# Pinch-off thickness of a faceted window

A crystal grows in a long stripe window of width $w$. Its flat top advances at the rate $v_0$, and two facets, tilted by the angle $A$ from the top, start at the mask edges and advance at the rate $v_f$. The facets consume the top, which vanishes at the height

$$
h=\frac{w\sin A}{2\left(\cos A-v_f/v_0\right)},\qquad 0\le v_f<v_0\cos A .
$$

This page derives the height, the condition and the shape of the crystal before and after pinch-off. It then applies the result to a silicon (100) stripe with (111) facets.

## Premises and conventions

1. **Geometry.** The stripe is long enough to be treated as a two-dimensional cross-section. The coordinate $x$ runs across the stripe and $z$ points upward. The seed surface is $z=0$ for $|x|\le w/2$.
2. **Rates.** Both $v_0$ and $v_f$ are *normal* growth rates: the distance a plane moves along its own normal per unit time. They are uniform over each plane. They are also constant in time, except in the section on changing rates.
3. **Angle.** $A$ is the angle between the facet and the top plane, which equals the angle between their outward normals, with $0<A<90^\circ$. The facets lean inward, so the crystal narrows toward its top.
4. **Start.** At $t=0$ each facet has zero length and its plane passes through the lower corner of the window, at $x=\pm w/2$, $z=0$.
5. **Shape.** No other facets form. The solid above the seed consists of the points that lie below the top plane and below both facet planes.
6. **Selectivity.** Nothing nucleates on the mask.

Two abbreviations are used throughout:

$$
r=\frac{v_f}{v_0},\qquad H=v_0t .
$$

$H$ is the thickness grown on the top plane, measured from the seed. It serves as a clock, and $h$ is its value when the top vanishes.

## Step 1: the angle from the crystal axes

For the silicon stripe, put $z$ along $[100]$ and $x$ along $[011]$. The stripe then runs along $[01\bar1]$. The right and left facets are $(111)$ and $(1\bar1\bar1)$. Both contain the stripe direction, because

$$
(1,1,1)\cdot(0,1,-1)=0,\qquad (1,-1,-1)\cdot(0,1,-1)=0 .
$$

In a cubic crystal the normal of a plane is parallel to the direction with the same indices. The components of the right facet's unit normal along $z$ and $x$ are therefore

$$
\cos A=\frac{(1,1,1)\cdot(1,0,0)}{\sqrt3}=\frac1{\sqrt3},
\qquad
\sin A=\frac{(1,1,1)\cdot(0,1,1)}{\sqrt3\,\sqrt2}=\sqrt{\frac23}.
$$

Hence $\tan A=\sqrt2$ and $A=$ 54.7 degrees. The left facet has the same $z$ component and the opposite $x$ component, so the cross-section is symmetric about $x=0$. The steps below keep $A$ general.

## Step 2: the moving planes

The outward unit normal of the right facet is $(\sin A,\cos A)$ in the $(x,z)$ plane. A line with this normal has the equation $x\sin A+z\cos A=\text{constant}$, and the constant is its signed distance from the origin.

At $t=0$ the line passes through $(w/2,0)$, which fixes the constant at $(w/2)\sin A$. Growth moves the line along its unit normal by $v_ft$, which adds $v_ft$ to the constant:

$$
x\sin A+z\cos A=\frac w2\sin A+v_ft .
$$

The left facet follows by replacing $x$ with $-x$. The top plane is $z=v_0t$.

Solving the facet equation for $z$ and applying premise 5 gives the height of the crystal surface over the window:

$$
z(x,t)=\min\left[v_0t,\;\left(\frac w2-|x|\right)\tan A+\frac{v_ft}{\cos A}\right],\qquad |x|\le\frac w2 .
$$

At $t=0$ the first entry is zero and the second is not negative, so the formula returns the flat seed.

The second entry also shows how a facet's normal rate appears in other directions:

- At fixed $x$, the facet rises at $v_f/\cos A$.
- At fixed $z$, the facet moves outward at $v_f/\sin A$.

A rate read from a vertical thickness on the facet must therefore be multiplied by $\cos A$ before it is used as $v_f$.

## Step 3: the edge of the top

The right edge of the top lies on both the top plane and the right facet. Insert $z=v_0t$ into the facet equation:

$$
x_e\sin A+v_0t\cos A=\frac w2\sin A+v_ft .
$$

Solving for the edge position gives

$$
x_e(t)=\frac w2-\frac{v_0\cos A-v_f}{\sin A}\,t .
$$

Two motions compete here. The rise of the top plane carries the edge up the inward-leaning facet, which moves it inward at $v_0\cos A/\sin A$. The facet's own growth moves it outward at $v_f/\sin A$.

With $H=v_0t$ and $r=v_f/v_0$, the edge position becomes

$$
x_e=\frac w2-\frac{\cos A-r}{\sin A}\,H .
$$

## Step 4: top width and pinch-off

By symmetry the left edge is at $-x_e$. The width of the top is

$$
W(H)=2x_e=w-\frac{2(\cos A-r)}{\sin A}\,H .
$$

The width is linear in $H$ and starts at $w$. It decreases if and only if its slope is negative. Since $\sin A>0$, this requires

$$
r<\cos A,\qquad\text{that is}\qquad v_f<v_0\cos A .
$$

Under this condition $W$ has one zero, at a positive thickness. Setting $W(h)=0$ gives

$$
\frac{2(\cos A-r)}{\sin A}\,h=w
\quad\Longrightarrow\quad
h=\frac{w\sin A}{2(\cos A-r)} .
$$

This is the stated result. The time to pinch-off is $t_p=h/v_0$.

For facets that do not grow, $r=0$ and the height becomes

$$
h_0=\frac w2\tan A .
$$

This is the height of the triangle that two fixed facets enclose above the window. Dividing the two heights gives

$$
\frac h{h_0}=\frac{\cos A}{\cos A-r}\ge1 ,
$$

so facet growth delays pinch-off.

## Step 5: an independent check at the centre

The same height follows without tracking an edge. At $x=0$ the two facet planes meet at

$$
z_a(t)=\frac w2\tan A+\frac{v_ft}{\cos A}=h_0+\frac{r}{\cos A}H .
$$

At the start this apex is above the top plane and is therefore not part of the solid's surface. The top vanishes when its plane reaches the apex, which means $H=z_a$:

$$
h=h_0+\frac r{\cos A}h
\quad\Longrightarrow\quad
h=\frac{h_0\cos A}{\cos A-r}=\frac{w\sin A}{2(\cos A-r)} .
$$

The condition also has a direct meaning here. The top plane catches the apex if it rises faster than the apex does, $v_0>v_f/\cos A$.

## Step 6: what happens at the mask

The derivation used the facet plane and its intersection with the top. The lower end of the facet, its foot, did not enter. Two mask geometries show what this implies.

**Flush mask.** The mask surface is level with the seed, and the crystal can spread over it. Setting $z=0$ in the facet equation puts the right foot at

$$
x_f=\frac w2+\frac{v_ft}{\sin A}.
$$

For $v_f>0$ the crystal overgrows the mask. At pinch-off the cross-section is a triangle of height $h$ and base

$$
b=w+\frac{2rh}{\sin A}=\frac{2h}{\tan A}.
$$

The second form follows on replacing $w$ by $2h(\cos A-r)/\sin A$.

**Recessed seed.** The seed lies at the bottom of a window with vertical mask walls at $x=\pm w/2$. The foot climbs the wall, and setting $x=w/2$ in the facet equation puts it at

$$
z_f=\frac{v_ft}{\cos A}=\frac r{\cos A}H .
$$

The walls confine the foot up to pinch-off if their height is at least $rh/\cos A$.

Both geometries have the same facet plane and the same top plane, so they have the same $h$. They differ when the condition for pinch-off is not met:

| Rate ratio | Flush mask | Recessed seed, walls higher than the growth |
|---|---|---|
| $r<\cos A$ | top narrows and vanishes at $h$ | top narrows and vanishes at $h$ |
| $r=\cos A$ | top keeps the width $w$ | top fills the window |
| $r>\cos A$ | top widens | top fills the window |

In the recessed window with $r\ge\cos A$, the facet plane at the wall is level with the top plane or above it. The minimum in Step 2 is then $v_0t$ across the whole window, and no facet appears.

## Step 7: deposited area and growth sectors

This step takes the recessed seed with $r<\cos A$ and walls that confine the foot. Before pinch-off, the deposit is a rectangle of area $wH$ with a triangle missing at each upper corner. Each triangle has the horizontal side

$$
\frac{w-W}2=\frac{\cos A-r}{\sin A}H
$$

and the vertical side

$$
H-z_f=\frac{\cos A-r}{\cos A}H .
$$

Half the product of the sides is the area of one triangle. Subtracting two of them gives the deposited cross-section

$$
S(H)=wH-\frac{(\cos A-r)^2}{\sin A\cos A}H^2 .
$$

The growth rates provide a check. Each facet has the length

$$
\ell=\frac{w-W}{2\cos A}=\frac{\cos A-r}{\sin A\cos A}H .
$$

In a time $dt$ the top adds the area $Wv_0\,dt$ and the facets add $2\ell v_f\,dt$. Dividing by $dH=v_0\,dt$ gives

$$
\frac{dS}{dH}=W+2r\ell=w-\frac{2(\cos A-r)^2}{\sin A\cos A}H ,
$$

which is the derivative of $S(H)$.

At pinch-off, $(\cos A-r)h=(w/2)\sin A$. Inserting this into $S$ gives

$$
S(h)=wh-\frac{w^2}4\tan A=w\left(h-\frac{h_0}2\right).
$$

The mean thickness over the window is therefore $h-h_0/2$, less than the thickness $h$ at the centre.

The deposit divides into sectors according to the face on which each part grew. The top sweeps a triangle of base $w$ and height $h$, whose area is

$$
S_{\text{top}}=\int_0^hW\,dH=\frac{wh}2 .
$$

The two facets supply the remainder:

$$
S_{\text{facet}}=\int_0^h2r\ell\,dH=S(h)-S_{\text{top}}=\frac w2(h-h_0).
$$

The facet share of the deposit is

$$
\phi=\frac{S_{\text{facet}}}{S(h)}=\frac{h-h_0}{2h-h_0}.
$$

If the two faces incorporate a dopant at different concentrations $n_{\text{top}}$ and $n_{\text{facet}}$, each uniform in its sector, the mean concentration at pinch-off is $(1-\phi)n_{\text{top}}+\phi n_{\text{facet}}$.

## Step 8: growth after pinch-off

For $t>t_p$ the top plane lies above the apex, and the surface consists of the two facets. The minimum in Step 2 then gives the ridge height

$$
z_a(t)=h+\frac{v_f}{\cos A}(t-t_p).
$$

The height is continuous at $t_p$, but its rate drops from $v_0$ to $v_f/\cos A$. The pinch-off thickness is thus the thickness at which the rate at the centre changes. It is a final thickness if $v_f=0$.

## Step 9: rates that change during growth

Let both rates depend on time, and define the accumulated normal displacements

$$
H(t)=\int_0^tv_0\,dt',\qquad F(t)=\int_0^tv_f\,dt' .
$$

The planes keep their orientations, so $v_0t$ is replaced by $H$ and $v_ft$ by $F$ in Steps 2 and 3. The top width becomes

$$
W=w-\frac{2(H\cos A-F)}{\sin A}.
$$

Suppose that $v_f<v_0\cos A$ at every time. Then $W$ decreases throughout, and if growth lasts until it reaches zero, the thickness at that time obeys

$$
h=\frac{w\sin A}{2(\cos A-\bar r)},\qquad \bar r=\frac{F(t_p)}{H(t_p)} .
$$

The ratio $\bar r$ is the average of $v_f/v_0$ weighted by the thickness grown on the top. If both rates change by a common factor, $v_f/v_0$ stays constant and $h$ does not change, although $t_p$ can.

## Step 10: using the result

**Finding the rate ratio.** A cross-section with a remaining top of width $W$ at thickness $H$ determines the ratio. Solving the width equation of Step 4 for $r$ gives

$$
r=\cos A-\frac{(w-W)\sin A}{2H}.
$$

**Choosing a window.** To retain a top of width $W$ at thickness $H$, the window must have the width

$$
w=W+\frac{2(\cos A-r)}{\sin A}H .
$$

**Sensitivity.** At fixed $w$ and $A$, differentiation gives

$$
\frac{\partial h}{\partial r}=\frac{w\sin A}{2(\cos A-r)^2}=\frac h{\cos A-r},
\qquad
\frac{\partial\ln h}{\partial\ln r}=\frac r{\cos A-r}.
$$

The sensitivity grows as $r$ approaches $\cos A$, where the top and the apex rise at equal speed.

## Numerical illustration: a silicon stripe

A silicon (100) stripe has the width $w=$ 100 nm and is bounded by (111) facets. The given rate ratio is $r=$ 0.1. Step 1 supplies $\cos A=1/\sqrt3=$ 0.5774 and $\sin A=\sqrt{2/3}=$ 0.8165. The ratio is below $\cos A$, so the top pinches off. Its height at that point is

$$
h=\frac{w\sqrt{2/3}}{2\left(1/\sqrt3-r\right)}=85.5\ \text{nm}.
$$

The other results follow from the same inputs:

| Quantity | Formula | Value |
|---|---|---|
| Height for facets that do not grow | $h_0=w/\sqrt2$ | 70.7 nm |
| Delay factor | $h/h_0$ | 1.21 |
| Base on a flush mask at pinch-off | $2h/\tan A$ | 121 nm |
| Wall height that confines the foot | $rh/\cos A$ | 14.8 nm |
| Mean thickness in a recessed window | $h-h_0/2$ | 50.2 nm |
| Facet share of the recessed deposit | $\phi$ | 0.148 |
| Relative sensitivity | $r/(\cos A-r)$ | 0.209 |

To first order, a one percent increase of the rate ratio raises the pinch-off thickness by 0.209 percent. For this stripe, a layer with a flat (100) top must be thinner than 85.5 nm.

Growing facets let the top reach a greater thickness before pinch-off than fixed facets do, and the gap widens as the rate ratio increases. The plot shows $h$ against $r$ for (111) facets and a fixed window width of 100 nm, with $h_0$ as the horizontal line. The curve starts at $h_0$ and steepens as $r$ moves toward $\cos A=$ 0.577.

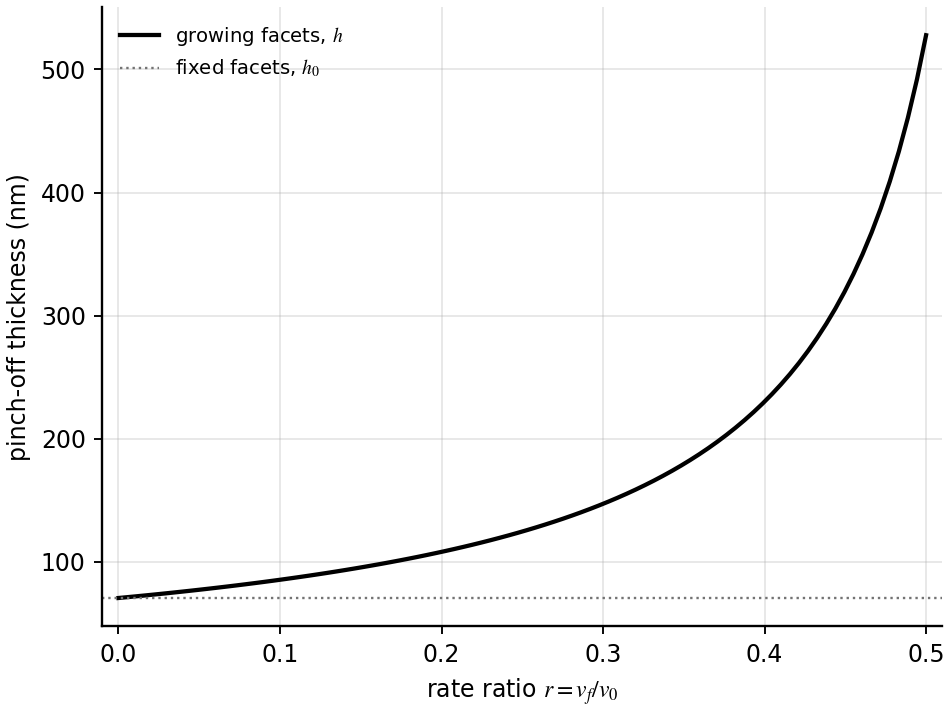

